Line-resistance collapse of a subthreshold NOR column: how the summed current responds

The question

In analogue computing with NOR flash, the cells of a column are connected in parallel and the column is meant to deliver the sum of their currents. That sum flows through the source line and raises the source voltage of the cells, which lowers their currents.

Take a model column of N = 4096 equal cells, each set to I₀ = 100 nA at zero source voltage. The source line has r = 2 Ω per cell and is grounded at one end. The temperature is T = 300 K. Predict the sign and size of the change in the summed current I when one of these changes is made:

A. The number of cells is doubled.
B. The current I₀ of every cell is doubled.
C. The resistance per cell is halved.
D. The temperature is raised to 400 K, with the cells reset to the same I₀.
E. The line is grounded at both ends.

Premises

The results hold for a column with the following properties.

1. Gate and body voltages are fixed. A cell whose source stands at a voltage V above ground passes I₀ exp(−V/Vₜ), independent of its drain voltage. Here Vₜ = kT/q, with k the Boltzmann constant and q the elementary charge.
2. The state is steady, and I₀, r and T are uniform along the column. The resistance r does not depend on current or temperature.
3. The cells form a continuum. The position x is counted in cells, from x = 0 at the ground to x = N at the open end.

The closed solution

Let J(x) be the line current flowing towards the ground, so that I = J(0). Ohm's law and charge conservation give

dV/dx = rJ,   dJ/dx = −I₀ exp(−V/Vₜ),   V(0) = 0,   J(N) = 0.

If ℓ cells each passed the full I₀, they would raise the open end of their line by rI₀ℓ²/2. Setting this equal to Vₜ defines a length ℓ in cells, and with it the reduced column length b:

ℓ = √(2Vₜ/(rI₀)),   b = N/ℓ = N √(q r I₀/(2kT)).

With u = V/Vₜ, s = x/N and primes for d/ds, the equations become

u″ = −2b² exp(−u),   u(0) = 0,   u′(1) = 0.

Try

u(s) = 2 ln{cos[a(1 − s)]/cos a},   0 < a < π/2.

This meets both end conditions. It has u″ = −2a²/cos²[a(1 − s)] and exp(−u) = cos²a/cos²[a(1 − s)], so it solves the equation if

a/cos a = b.   (1)

The left side rises from 0 to infinity over the range of a. Each b therefore has one root, and a rises with b. There is no second solution: for the difference w of two solutions, w″ has the sign of w, while the end conditions give ∫ww″ ds = −∫(w′)² ds, which forces w = 0.

The summed current is NI₀ times the integral of exp(−u) from s = 0 to 1, and that integral is cos²a (tan a)/a. Hence

I = NI₀ η,   η = sin(2a)/(2a).   (2)

The delivered fraction η falls as a rises, and so it falls as b rises. Putting (1) into (2) gives a second form:

I = I∞ sin a,   I∞ = ℓI₀ = √(2kT I₀/(q r)).   (3)

Since sin a < 1, the current I∞ is a ceiling that no length of column reaches.

The starting point

For the given column Vₜ = 25.9 mV, ℓ = 508 cells and b = 8.06. Equation (1) gives a = 1.397. The open end stands at −2Vₜ ln cos a = 90.6 mV, and the cell there passes I₀ cos²a = 3.01 nA.

The intended sum is 409.6 µA, the ceiling is 50.8 µA, and the column delivers I = 50.1 µA. That is 12.2 % of the intended sum but 98.5 % of the ceiling. This pinning of the sum to the ceiling is the collapse.

The number of cells N is varied in the plot, which shows the summed current on logarithmic axes at fixed I₀ = 100 nA, r = 2 Ω and T = 300 K. A short column follows the intended sum NI₀, but the current bends over near N = ℓ = 508 cells, where that sum would cross the ceiling I∞. The given column lies far out on the plateau, where further cells add almost nothing.

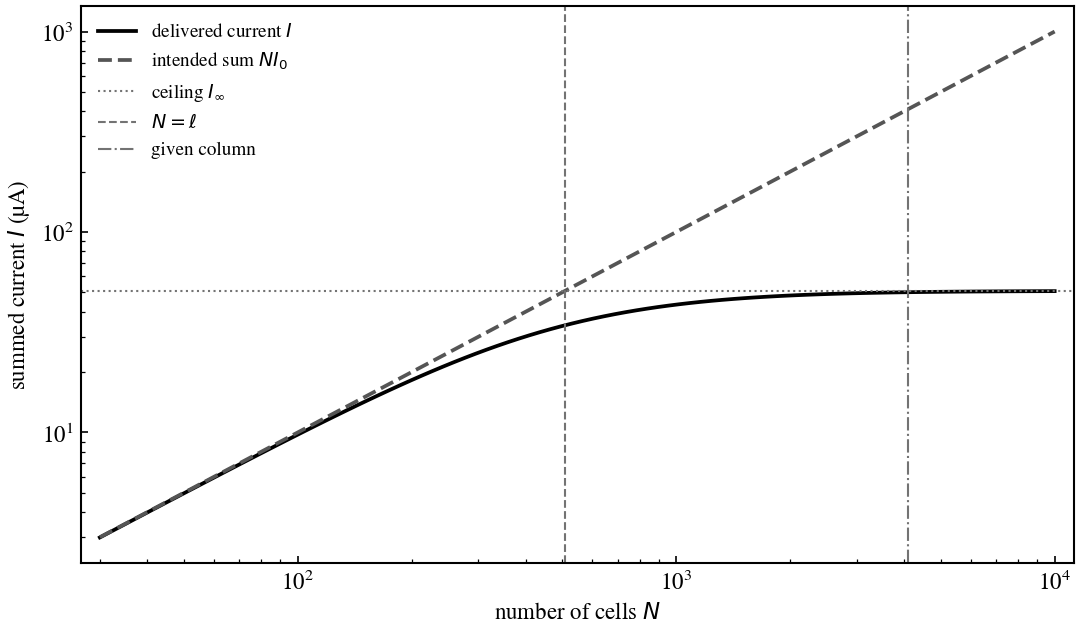

Prediction by reasoning

By (3), a change can act in two ways: it multiplies the ceiling by some factor F, and it shifts b and thereby sin a. The strength of the second effect is the slope h = d ln(sin a)/d ln b. Equation (1) gives d ln b/da = 1/a + tan a, so

h = a cot a/(1 + a tan a).   (4)

As a rises, the numerator falls from 1 to 0 and the denominator grows, so h falls from 1 to 0. Because I∞ ∝ √(TI₀/r) and b ∝ N√(rI₀/T), the responses to one parameter at a time are

∂ln I/∂ln N = h,
∂ln I/∂ln I₀ = (1 + h)/2,
∂ln I/∂ln r = −(1 − h)/2,
∂ln I/∂ln T = (1 − h)/2.

These fix the signs for every b. A short column, with h → 1, adds properly: I is proportional to N and I₀ and independent of r and T. Our column has h = 0.0275, so its exponents are 0.028, 0.514, -0.486 and 0.486. We therefore expect each response to lie near F, with the shift of b deciding on which side.

A. The ceiling does not contain N, so F = 1, while b doubles. The current rises, but sin a cannot pass 1, so the gain is less than 1.54 %.

B. Both the ceiling and b grow by √2. The current rises by a factor a little above √2, and below √2/sin a = 1.436.

C. The ceiling again grows by √2, but b now falls by √2. The current rises by a factor a little below √2.

D. A larger Vₜ makes the cells less sensitive to their source voltage. The ceiling grows by F = 1.155, the square root of the temperature ratio, and b falls by the same factor. The current rises by a little less than F.

E. By symmetry no line current crosses the middle, so the column splits into two columns of N/2 cells, each grounded at one end. Each has the original ceiling and half the original b. The current rises because η rises, by a factor a little below F = 2.

To sharpen these predictions, hold h at its starting value:

I(new)/I ≈ F [b(new)/b]^h.   (5)

Since h falls as b rises, the curve of ln sin a against ln b lies below its tangent. Estimate (5) is thus an upper bound, whichever way b moves.

Calculation

For each case, solve (1) with the new b and evaluate (2). In case E, b and a refer to one half and I to the whole column.

Case    b       a       I (µA)   η       F       Eq. (5)   I(new)/I
Start   8.06    1.397   50.1     0.122   –       –         –
A       16.11   1.479   50.6     0.062   1.000   1.019     1.011
B       11.39   1.444   71.3     0.087   1.414   1.428     1.424
C       5.70    1.334   69.9     0.171   1.414   1.401     1.396
D       6.98    1.373   57.6     0.141   1.155   1.150     1.150
E       4.03    1.254   96.6     0.236   2.000   1.962     1.930

All five changes raise the current, and each ratio lies on the predicted side of F. The largest relative departure from F is 3.5 %, in case E. In case A the current gains 1.11 %, and the ceiling is a tighter bound than (5).

A larger current need not be a more faithful sum. Cases A and B raise b and so lower η; cases C, D and E lower b and raise η. None of them delivers as much as a quarter of its intended sum.

What restores the sum

To deliver a fraction η = 0.99, equation (2) requires a = 0.123, and (1) then gives b = 0.124. At the original r, I₀ and T, a segment grounded at one end may therefore hold at most 62 cells. Keeping all 4096 cells on one ground instead requires r to fall by a factor of 4250, to 4.71 × 10⁻⁴ Ω. Since b is proportional to N√r, halving the segment length improves η as much as dividing the line resistance by four.